Question: How do I normalise the Treanor distribution for CO₂ in a discharge?

I model the asymmetric stretch as an isolated ladder of nondegenerate levels, Eᵥ = vE₁ − x·v(v−1), with assumed values E₁/hc = 2350 cm⁻¹ and x/hc = 12.5 cm⁻¹ and an assumed top level v = 21. The gas is at T = 300 K. Electrons pump only 0 → 1 and hold the population ratio of these levels at exp(−E₁/kT₁), with T₁ = 3000 K. Vibration–vibration (V–V) exchange spreads the quanta upward. I lump vibration–translation (V–T) loss into instantaneous quenching 21 → 20. What is the steady-state mean number of quanta ⟨v⟩?

Answer

1. A wrong attempt

The result of this section is wrong.

Let nᵥ be the fraction of molecules in level v, and put fᵥ = nᵥ/n₀, a = E₁/(kT₁) = 1.13 and b = x/(kT) = 0.0599. Model V–V exchange by the near-resonant collisions (v, v) ⇌ (v−1, v+1), for v = 1…20. They conserve quanta, and the forward direction releases 2Eᵥ − Eᵥ₋₁ − Eᵥ₊₁ = 2x to translation. Assume a forward coefficient with harmonic scaling, K·v(v+1), where K is constant. Detailed balance at T then gives the net forward rate

Rᵥ = K·v(v+1)·[nᵥ² − exp(−2b)·nᵥ₋₁nᵥ₊₁].   (1)

If Rᵥ = 0, the second difference of ln fᵥ is 2b. Starting from f₀ = 1 and f₁ = exp(−a), fᵥ then equals the Treanor distribution

tᵥ = exp[−av + b·v(v−1)].   (2)

Now normalise over all levels:

nᵥ = tᵥ/(t₀ + t₁ + … + t₂₁).   (3, wrong)

This gives ⟨v⟩ = Σ v·nᵥ = 16.7.

2. The symptom

According to (3), the top level holds 57% of the molecules, although it is emptied instantaneously. The answer also hangs on where the sums stop: ending them at v = 15, 18 and 21 gives ⟨v⟩ = 0.927, 3.01 and 16.7.

To see why, write (2) as ln tᵥ = b·v(v − 2v*), with

v* = a/(2b) + 1/2 = E₁T/(2xT₁) + 1/2 = 9.90.

This parabola has its minimum at v*. Beyond it tᵥ rises again, and beyond 2v* it exceeds t₀. The last terms dominate the sum.

3. The faulty line

Line (3) takes tᵥ as the population of every level, which requires Rᵥ = 0 throughout. That describes a closed ladder, without pump or quench. Here n₂₁ = 0, so (1) gives R₂₀ = K·20·21·n₂₀² > 0. Detailed balance fixes the ratio of the rate coefficients; it does not make the net rates vanish.

4. The mended derivation

Exchange v lifts one molecule from v to v+1, and exchange v+1 lowers one from v+1 to v. For v = 1…19 nothing else crosses that gap, so a steady state requires Rᵥ − Rᵥ₊₁ = 0. Hence

R₁ = R₂ = … = R₂₀ = F.

Balance across the bottom and top gaps makes F equal to both the net pump rate and the quench rate: it is the flux of quanta up the ladder. With φ = F/(Kn₀²), equation (1) becomes

fᵥ₊₁ = exp(2b)·(fᵥ²/fᵥ₋₁)·(1 − sᵥ),   sᵥ = φ/[v(v+1)fᵥ²].   (4)

Start from the same f₀ and f₁, and adjust φ until f₂₁ = 0 with all lower populations positive. A secant step on f₂₁ from the trial values φ = 3.0882 × 10⁻⁵ and 3.0884 × 10⁻⁵ gives φ = 3.09 × 10⁻⁵. The populations now fall monotonically, and nᵥ = fᵥ/Σf.

By (4), the second difference of ln fᵥ is 2b + ln(1 − sᵥ). Low on the ladder sᵥ is small (s₁ = 1.5 × 10⁻⁴) and the Treanor form survives: f₅/t₅ = 0.993. Near v* the flux matters: s₁₀ = 0.074, approaching the value 1 − exp(−2b) = 0.113 that cancels the upward curvature.

Above v*, try fᵥ = C/(v+1) in (1):

Rᵥ/(Kn₀²) = C²·[v/(v+1) − exp(−2b)·(v+1)/(v+2)].

At large v the bracket tends to the constant 1 − exp(−2b). A constant flux therefore supports a plateau

fᵥ ≈ C/(v+1),   C = √[φ/(1 − exp(−2b))] = 0.0165.

The numerical solution has (v+1)fᵥ = 0.0187, 0.0172 and 0.0156 at v = 12, 14 and 16. Higher up, the V–T sink pulls it down to zero.

The level v runs up the ladder in the figure, which compares the solution fᵥ of (4) with the Treanor form tᵥ and the plateau C/(v+1) at T = 300 K and T₁ = 3000 K. Low on the ladder fᵥ and tᵥ coincide, but beyond v* = 9.90 the Treanor curve climbs to t₂₁ = 4.53. The mended populations keep falling, run close to the plateau and then drop below it toward f₂₁ = 0, which the logarithmic axis cannot show.

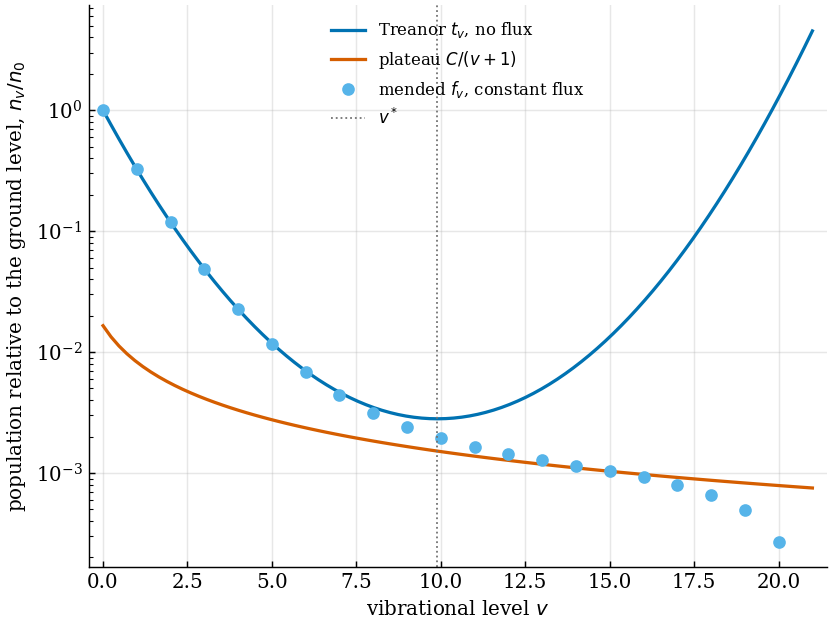

5. The size of the error

The model's fractions nᵥ, wrong from (3) and mended from (4), are:

v = 0: wrong 0.125, mended 0.644
v = 1: wrong 0.0405, mended 0.209
v = 10: wrong 3.51 × 10⁻⁴, mended 0.00125
v = 15: wrong 0.00167, mended 6.64 × 10⁻⁴
v = 20: wrong 0.159, mended 1.75 × 10⁻⁴
v = 21: wrong 0.566, mended 0

The mended mean is ⟨v⟩ = 0.729, so (3) is too high by a factor of 22.9. It stores 4.36 eV per molecule instead of 0.209 eV, and it makes the ground-state fraction too small by a factor of 5.15.

Stopping the Treanor sums at v = 10, the level nearest v*, removes the rising branch but also omits the plateau. It gives ⟨v⟩ = 0.655, which is 10% below the mended value.